# Open–short de-embedding: limits and scaling

## Statement

A two-port transistor is reached through coplanar pads and metal leads. Pad admittances $Y_p$ lie in parallel at the outer ports. Inside them, the lead impedance $Z_s$ is in series with the device impedance $Z_{dev}$. All symbols are $2\times2$ matrices, one row per port. Off-diagonal elements of $Z_s$ describe the common source lead. Three structures with identical pads and leads are measured: the full structure, an open whose inner terminals carry no current, and a short whose inner terminals have zero voltage. Then

$$Z_{dev}=(Y_{meas}-Y_{open})^{-1}-(Y_{short}-Y_{open})^{-1}. \tag{1}$$

The premises are linear small-signal response at one bias, the stated topology, and invertibility of $Z_s$, $Z_{dev}$ and $Z_s+Z_{dev}$. Port currents count positive when they flow inward, and the time factor is $e^{j\omega t}$. Neither reciprocity nor low frequency is required.

**Inner parasitic.** Let an admittance $Y_i$ remain across the inner terminals in the open and in the full structure, in parallel with the device. The short bypasses it. Equation (1) then returns

$$Z_{ext}=(1+Z_sY_i)\,Z_{dev}\,(1+Y_iZ_s). \tag{2}$$

The pads cancel from (2), and $Y_i$ survives through its product with $Z_s$.

**Imperfect short.** If $Y_i=0$ and the short leaves a residual impedance $Z_r$ in series with the leads, then

$$Z_{ext}=Z_{dev}-Z_r. \tag{3}$$

## Dimensionless form

For scaling, take one port: the gate of a transistor in the off state, with the drain tied to the source at the device. The device is a capacitance $C$, the lead loop has $Z_s=R+j\omega L$, the pad capacitance is $C_p$, and the inner parasitic is $C_i$. The extracted capacitance is $C_{ext}=\operatorname{Im}Y_{ext}/\omega$.

The six quantities $\omega,C,L,R,C_p,C_i$ contain two independent dimensions, impedance and time. Four groups follow:

$$x=\omega\sqrt{LC},\qquad \rho=R\sqrt{C/L},\qquad \kappa=C_i/C,\qquad p=C_p/C .$$

The lead impedance relative to the device impedance is

$$s=j\omega C Z_s=-x^2+j\rho x .$$

Equation (2) becomes

$$\frac{Y_{ext}}{Y_{dev}}=\frac1{(1+\kappa s)^2},\qquad 
\frac{C_{ext}}{C}=\frac{(1-\kappa x^2)^2-\kappa^2\rho^2x^2}{\left[(1-\kappa x^2)^2+\kappa^2\rho^2x^2\right]^2}. \tag{4}$$

Subtracting the open without using the short gives instead

$$\frac{Y_{meas}-Y_{open}}{Y_{dev}}=\frac1{[1+(1+\kappa)s]\,(1+\kappa s)}. \tag{5}$$

If the pad capacitance of the open exceeds that of the other two structures by a fraction $\varepsilon$, then for $\kappa=0$ and with $\eta=\varepsilon p$,

$$\frac{Y_{ext}}{Y_{dev}}=(1-\eta s)(1-\eta-\eta s). \tag{6}$$

A residual inductance $L_r=\lambda L$ in the short gives, for $\kappa=\varepsilon=0$,

$$\frac{C_{ext}}{C}=\frac1{1+\lambda x^2}. \tag{7}$$

## Regimes

The first four rows give $C_{ext}/C$ from (4), each with its leading correction. The next two give the complex ratio from (4), and the last two give it from (6). Parameters not named in a row are held fixed and positive.

| Regime | Result |
|---|---|
| $x\to0$ | $1+(2\kappa-3\kappa^2\rho^2)x^2$ |
| $x\to\infty$ | $\kappa^{-2}x^{-4}\left[1+(2/\kappa-3\rho^2)/x^2\right]$ |
| $\rho\to0$, $\kappa x^2\ne1$ | $(1-\kappa x^2)^{-2}\left[1-3\kappa^2\rho^2x^2/(1-\kappa x^2)^2\right]$ |
| $\rho\to\infty$ | $-(\kappa\rho x)^{-2}\left[1-3(1-\kappa x^2)^2/(\kappa\rho x)^2\right]$ |
| $\kappa\to0$ | $1-2\kappa s$ |
| $\kappa\to\infty$ | $(\kappa s)^{-2}\left[1-2/(\kappa s)\right]$ |
| $\eta\to0$ | $1-\eta(1+2s)$ |
| $\lvert\eta\rvert\to\infty$, $s\ne0,-1$ | $\eta^2s(1+s)-\eta(1+2s)$ |

With identical pads, $p$ has no regimes: the result is independent of it. With a fixed mismatch $\varepsilon$, the limits of small and large $p$ are those of $\eta$. For the imperfect short, (7) gives $1-\lambda x^2$ at small $\lambda x^2$ and $(\lambda x^2)^{-1}[1-(\lambda x^2)^{-1}]$ at large $\lambda x^2$.

## Crossovers

**Sign of the first frequency correction.** The extracted capacitance initially rises with frequency if $\kappa\rho^2<2/3$ and falls if $\kappa\rho^2>2/3$. In circuit quantities the boundary is $R^2C_i/L=2/3$.

**First zero of the extracted capacitance.** It lies at

$$x_0=\tfrac12\left(\sqrt{\rho^2+4/\kappa}-\rho\right). \tag{8}$$

For $\rho\sqrt\kappa\ll1$ this is $\kappa^{-1/2}-\rho/2$, so the leading frequency is $\omega_0=1/\sqrt{LC_i}$. For $\rho\sqrt\kappa\gg1$ it is $(\kappa\rho)^{-1}[1-1/(\kappa\rho^2)]$, so the leading frequency is $\omega_0=1/(RC_i)$. The two leading laws meet at $R=\sqrt{L/C_i}$.

**Benefit of the short.** Let $\delta>0$ be a tolerated relative rise of the capacitance. At leading order the frequency limits are

$$x_\delta=\sqrt{\delta/a},\quad a_{os}=2\kappa-3\kappa^2\rho^2,\quad a_o=1+2\kappa-(1+3\kappa+3\kappa^2)\rho^2, \tag{9}$$

for open–short and open-only extraction respectively, provided the coefficient is positive. Their ratio tends to $\sqrt{1+1/(2\kappa)}$ as $\rho\to0$. This gain is $(2\kappa)^{-1/2}(1+\kappa)$ for small $\kappa$ and $1+1/(4\kappa)$ for large $\kappa$. The leading terms, $(2\kappa)^{-1/2}$ and 1, meet at $\kappa=1/2$.

**Pad mismatch.** At zero frequency (6) reduces to $1-\eta$, so the extraction loses the whole device capacitance at $\varepsilon C_p=C$. For $\lvert s\rvert\ll1$ there are three ranges: $1-\eta$ for $\lvert\eta\rvert\ll1$, $-\eta$ for $1\ll\lvert\eta\rvert\ll1/\lvert s\rvert$, and $\eta^2s$ for $\lvert\eta\rvert\gg1/\lvert s\rvert$. At fixed $\eta\ne0$ and large $x$, the real part of (6) grows as $\eta^2x^4[1+(2/\eta-1-\rho^2)/x^2]$.

**Number of fins.** Let $N$ equal fins act in parallel, so that $C\propto N$, while pads, leads and $C_i$ stay fixed. Then $x,\rho\propto N^{1/2}$ and $\kappa,p\propto N^{-1}$. The product $\kappa s=j\omega C_iZ_s$ does not contain $N$. The relative error caused by the inner parasitic is therefore the same for every device size. To first order in $\varepsilon$ and $\kappa$, the total capacitance error is

$$\frac{C_{ext}-C}{C}=-\varepsilon C_p\left(\frac1C-2\omega^2L\right)+2\omega^2LC_i . \tag{10}$$

For $2\omega^2LC<1$ the two error magnitudes are equal at

$$C_*=\left[2\omega^2L\left(1+\frac{C_i}{\lvert\varepsilon\rvert C_p}\right)\right]^{-1}. \tag{11}$$

Pad mismatch dominates below $C_*$, and the inner parasitic dominates from there up to $C=1/(2\omega^2L)$. For $\varepsilon>0$ the first-order errors cancel at $C_*$.

## Numbers for an InGaAs tri-gate model

The model has an assumed number of 100 parallel fins. Its assumed off-state capacitances are $C_{gs}=$ 8 fF, $C_{gd}=$ 6 fF and $C_{ds}=$ 5 fF. The remaining assumed parameters are:

| Element | Assumed value |
|---|---|
| Pad to ground, each port | 30 fF |
| Pad to pad | 1 fF |
| Inner parasitic to source, each port | 2 fF |
| Gate, drain, source lead resistance | 4, 1, 0.5 Ω |
| Gate, drain, source lead inductance | 0.03, 0.03, 0.003 nH |
| Pad mismatch $\varepsilon$ | 1 % |
| Residual inductance of the short | 0.001 nH |

These values define a model; the results below are the model's.

**Gate as one port.** With the drain tied to the source at the device, $C=C_{gs}+C_{gd}=$ 14 fF. The current loop contains the gate and source leads, so $R=$ 4.50 Ω and $L=$ 0.0330 nH. The fixed groups are $\rho=$ 0.0927, $\kappa=$ 0.143, $p=$ 2.14 and $\eta=$ 0.0214.

The table gives extracted capacitance divided by $C$. The first two extractions use identical pads and include $C_i$. The last includes the pad mismatch and sets $C_i=0$.

| Frequency (GHz) | $x$ | Open-only, (5) | Open–short, (4) | Mismatch, (6) |
|---|---|---|---|---|
| 10 | 0.0427 | 1.002 | 1.001 | 0.9786 |
| 50 | 0.214 | 1.061 | 1.013 | 0.9805 |
| 150 | 0.641 | 1.966 | 1.128 | 0.9960 |

For a tolerance $\delta=$ 1 %, equation (9) gives a limit of 20.8 GHz for open-only extraction and 43.8 GHz for open–short extraction. The ratio is 2.11. Solving (4) numerically for the same tolerance puts the open–short limit at 43.7 GHz.

Which error limits the extracted gate capacitance at a given frequency? The plot shows $\lvert C_{ext}/C-1\rvert$ for $C=$ 14 fF, $R=$ 4.50 Ω and $L=$ 0.0330 nH, with identical pads and $C_i=$ 2 fF for the two rising curves, and with $\varepsilon=$ 1 % and $C_i=0$ for the mismatch curve. The short moves the crossing of the tolerance to a higher frequency, while the mismatch loss exceeds the tolerance at low frequency and falls below the open–short error from $C_i$ only at higher frequency.

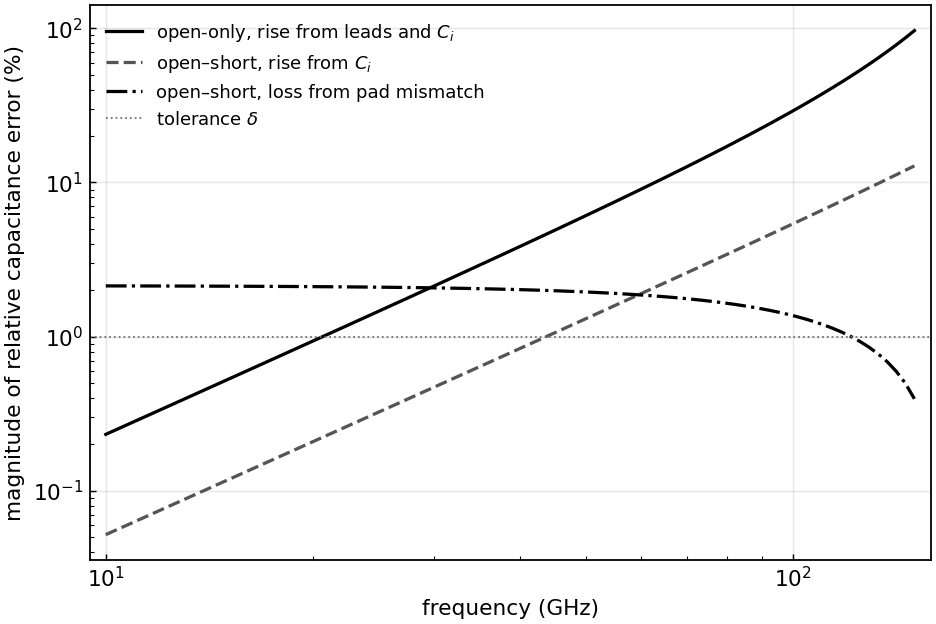

The first zero of the open–short capacitance lies at 609 GHz in this lumped model. Here $\rho\sqrt\kappa=$ 0.0350, which is below the crossover value 1, so the case lies on the inductive side.

At 50 GHz, equation (11) gives $C_*=$ 20.0 fF, or 143 fins at the same capacitance per fin. The model device lies below this size, so pad mismatch is the larger of the two errors in (10). The residual inductance of the short, taken alone, lowers the extracted capacitance by 0.138 %.

**Two-port result.** Now the drain has its own port and lead. The transfer element of the extracted admittance defines the gate–drain capacitance as $-\operatorname{Im}Y_{12}/\omega$. At 50 GHz, with identical pads and the inner parasitics present, open-only extraction gives 6.528 fF and open–short extraction gives 6.064 fF. The model input is 6 fF.

## Proofs

**Identity (1).** Let $I$ be the current entering the leads. Outer and inner voltages obey $V=Z_sI+V_{in}$, and the device imposes $V_{in}=Z_{dev}I$. Hence $I=(Z_s+Z_{dev})^{-1}V$. The pads add $Y_pV$ to the port current, so

$$Y_{meas}=Y_p+(Z_s+Z_{dev})^{-1}.$$

In the open $I=0$, and thus $Y_{open}=Y_p$. In the short $V_{in}=0$, and thus $Y_{short}=Y_p+Z_s^{-1}$. Subtraction of the open and inversion give $Z_s+Z_{dev}$ and $Z_s$. Their difference is (1).

**Inner parasitic (2).** Put $Y_{dev}=Z_{dev}^{-1}$ and $Y_t=Y_{dev}+Y_i$. Assume that $1+Z_sY_i$ and $1+Y_tZ_s$ are invertible. The lead-and-device branch has admittance $(1+Y_tZ_s)^{-1}Y_t$, and the corresponding branch of the open has $Y_i(1+Z_sY_i)^{-1}$. Therefore

$$\begin{aligned}
Y_{meas}-Y_{open}&=(1+Y_tZ_s)^{-1}\left[Y_t(1+Z_sY_i)-(1+Y_tZ_s)Y_i\right](1+Z_sY_i)^{-1}\\
&=(1+Y_tZ_s)^{-1}Y_{dev}(1+Z_sY_i)^{-1}.
\end{aligned}$$

Its inverse is

$$(1+Z_sY_i)Z_{dev}(1+Y_iZ_s+Y_{dev}Z_s)
=(1+Z_sY_i)Z_{dev}(1+Y_iZ_s)+(1+Z_sY_i)Z_s .$$

For the short,

$$Y_{short}-Y_{open}=Z_s^{-1}-Y_i(1+Z_sY_i)^{-1}=Z_s^{-1}(1+Z_sY_i)^{-1},$$

whose inverse is $(1+Z_sY_i)Z_s$. Subtracting it leaves (2). For one port, (2) gives (4), and the unsubtracted difference $Y_{meas}-Y_{open}$ gives (5).

**Imperfect standards (3), (6), (7).** A residual impedance changes the short to $Y_p+(Z_s+Z_r)^{-1}$. The second inverse in (1) is then $Z_s+Z_r$, which proves (3). With $Z_r=j\omega L_r$ and $Y_{dev}=j\omega C$, one has $Z_rY_{dev}=-\lambda x^2$. Since $Y_{ext}=Y_{dev}/(1-Z_rY_{dev})$, (7) follows.

For pad mismatch, divide all one-port admittances by $j\omega C$. The two differences in (1) become

$$\frac1{1+s}-\eta=\frac{1-\eta-\eta s}{1+s},\qquad \frac1s-\eta=\frac{1-\eta s}{s}.$$

The difference of their inverses is

$$\frac{(1+s)(1-\eta s)-s(1-\eta-\eta s)}{(1-\eta-\eta s)(1-\eta s)}=\frac1{(1-\eta-\eta s)(1-\eta s)},$$

because the numerator reduces to 1. Its reciprocal is (6).

**Expansions.** Write $1+\kappa s=A+jB$ with $A=1-\kappa x^2$ and $B=\kappa\rho x$. Then

$$\operatorname{Re}(A+jB)^{-2}=\frac{A^2-B^2}{(A^2+B^2)^2}.$$

This is $A^{-2}(1-3B^2/A^2)$ for small $B/A$ and $-B^{-2}(1-3A^2/B^2)$ for large $B/A$, to the orders shown. These are the two limits in $\rho$. For small $x$, $(1+\kappa s)^{-2}=1-2\kappa s+3\kappa^2s^2+\dots$. The real parts of $s$ and $s^2$ are $-x^2$ and $-\rho^2x^2+x^4$, which gives the first row of the regime table. For large $x$, factor out $-\kappa x^2$:

$$1+\kappa s=-\kappa x^2\left(1-\frac{j\rho}{x}-\frac1{\kappa x^2}\right).$$

The real part of the inverse square gives the second row. The limits in $\kappa$ follow by expanding in $\kappa s$ and in $1/(\kappa s)$. Expanding (5) gives

$$1-(1+2\kappa)s+(1+3\kappa+3\kappa^2)s^2+\dots,$$

and its real part through $x^2$ gives $a_o$.

The product in (6) is $1-\eta(1+2s)+\eta^2s(1+s)$. This yields both limits in $\eta$. Its real part is

$$1-\eta+(2\eta-\eta^2-\eta^2\rho^2)x^2+\eta^2x^4,$$

which yields the limit of large $x$.

**Zero and equal errors.** The numerator in (4) first vanishes when $A=B$, that is, when $\kappa x^2+\kappa\rho x-1=0$. The positive root is (8). The real parts of the linear terms $-\eta(1+2s)$ and $-2\kappa s$ add to (10), because joint first-order variations add. Equating their magnitudes gives

$$\frac1{C_*}=2\omega^2L+\frac{2\omega^2LC_i}{\lvert\varepsilon\rvert C_p},$$

which is (11).